One random sheet of misfit lines, and the graded buffer it stands for

THE SYSTEM
A model SiGe buffer has a constant-composition cap of thickness w = 2000 nm above a graded region of thickness G = 3000 nm. The graded region therefore lies between the depths w and H = w + G = 5000 nm. Its misfit gradient is assumed to be g = 4 × 10⁻⁶ nm⁻¹.

Consider one array of straight misfit lines, all parallel to the y axis. Each has an in-plane edge component assumed to be b = 0.2 nm, with the same sign for all lines; other Burgers components are left out of the model. The solid is an isotropic elastic half-space with a flat, traction-free surface. Extension counts as positive, and b > 0 means that a line extends the surface along x.

In plane-strain elasticity, a line at depth d and horizontal distance x from the observer gives the surface strain

f(x) = 2 b d x² / [π (x² + d²)²].

STEP 1: ONE SHEET
The smallest model puts every line at a single depth d. Place N lines independently and uniformly along a length L, with the observer at its centre. Let L grow at fixed n = N/L, the number of lines per unit length.

Predict: what is the mean surface strain?

Substitute x = d tan θ. The integral of f over all x becomes (2b/π) ∫ sin²θ dθ from −π/2 to π/2, which is b. The mean strain is therefore n b, whatever the depth.

Predict: does the variance also lose its dependence on depth?

For independent lines the variances add:

Var = N [⟨f²⟩ − ⟨f⟩²].

Since f ≥ 0 and its full integral is b, ⟨f⟩ is at most b/L. The subtracted term is then at most n b²/L, which vanishes as L → ∞. What remains is n ∫ f² dx. The same substitution gives

∫ f² dx = [4b²/(π² d)] ∫ sin⁴θ cos²θ dθ = [4b²/(π² d)] (π/16) = b²/(4π d).

So one sheet has

Var(sheet) = n b²/(4π d).

The depth stays: moving the sheet down leaves the mean unchanged and reduces the variance as 1/d.

STEP 2: THE GRADED REGION
Let the lines relieve the misfit gradient completely. A slice of thickness dz must then supply the mean strain g dz, so it holds (g/b) dz lines per unit length. Equivalently, g/b is the number of lines per unit area of the xz cross-section, or the line length per unit volume.

Predict: which function of depth appears when the slices are added?

The slices are uncorrelated, so their variances add:

Var(buffer) = ∫ (g/b) b²/(4π z) dz from w to H = g b ln(H/w)/(4π).

This is the general statement for one array.

STEP 3: MAKE ONE SHEET MATCH EXACTLY
Put all the lines of the buffer into one sheet, with n = gG/b. The mean strain is gG in both cases.

Predict: should the sheet lie at mid-depth, above it or below it?

Equate the two variances:

gG b/(4π D) = g b ln(H/w)/(4π), so D = G/ln(H/w).

Here 1/D is the average of 1/z over the graded region. Because 1/z is convex, that average exceeds the reciprocal of the mid-depth. The matching sheet lies above mid-depth.

STEP 4: NUMBERS
The sheet has a mean line spacing 1/n = 16.7 nm and gives a mean strain gG = 0.0120. Its matching depth is D = 3274 nm, while mid-depth is 3500 nm.

Root-mean-square fluctuation of the surface strain about its mean:
• graded region, general formula: 2.42 × 10⁻⁴
• one sheet at D: 2.42 × 10⁻⁴
• one sheet at mid-depth: 2.34 × 10⁻⁴

The first two agree identically, by the choice of D. The third is smaller, because its lines are too deep on the 1/z average. The match covers the mean and the variance at one surface point; these are the two quantities that were equated.

STEP 5: TEST YOURSELF
Double the cap thickness and keep the graded region unchanged. Does the root-mean-square strain halve?

Write the variance as g b ln(1 + G/w)/(4π). Doubling w gives a root-mean-square strain of 1.89 × 10⁻⁴, which is 0.781 times the earlier value. It does not halve. The cap moves every line down by the same distance, so the depth of each line grows by a factor smaller than 2, and the variance follows the average of 1/z.

The two curves draw apart as the cap gets thinner, with the graded region always above the single sheet at mid-depth. They show the root-mean-square fluctuation of the surface strain against the cap thickness w, with G = 3000 nm, g = 4 × 10⁻⁶ nm⁻¹ and b = 0.2 nm held fixed. A sheet at the matching depth D, recalculated for each w, would follow the upper curve exactly.

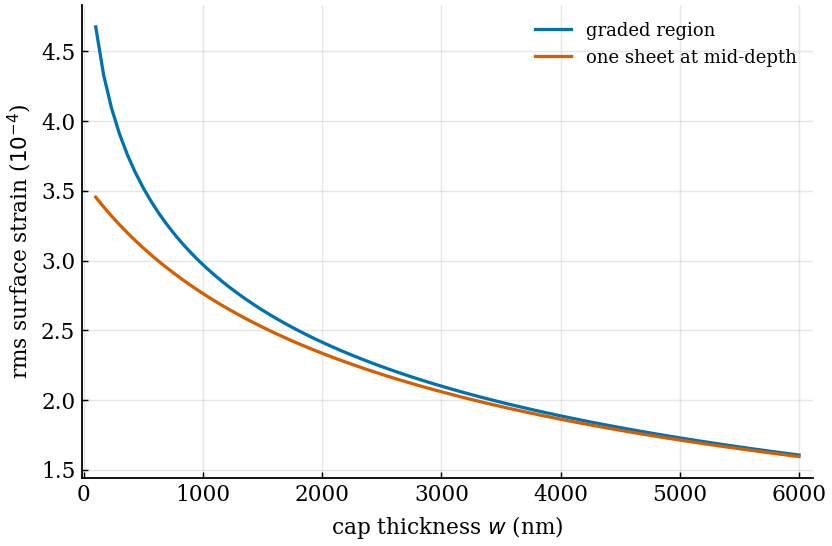

RESULT
For uncorrelated lines that fill the depths from w to H uniformly, one array gives Var = g b ln(H/w)/(4π). A single random sheet with the same number of lines, at depth (H − w)/ln(H/w), has exactly this variance and the same mean strain.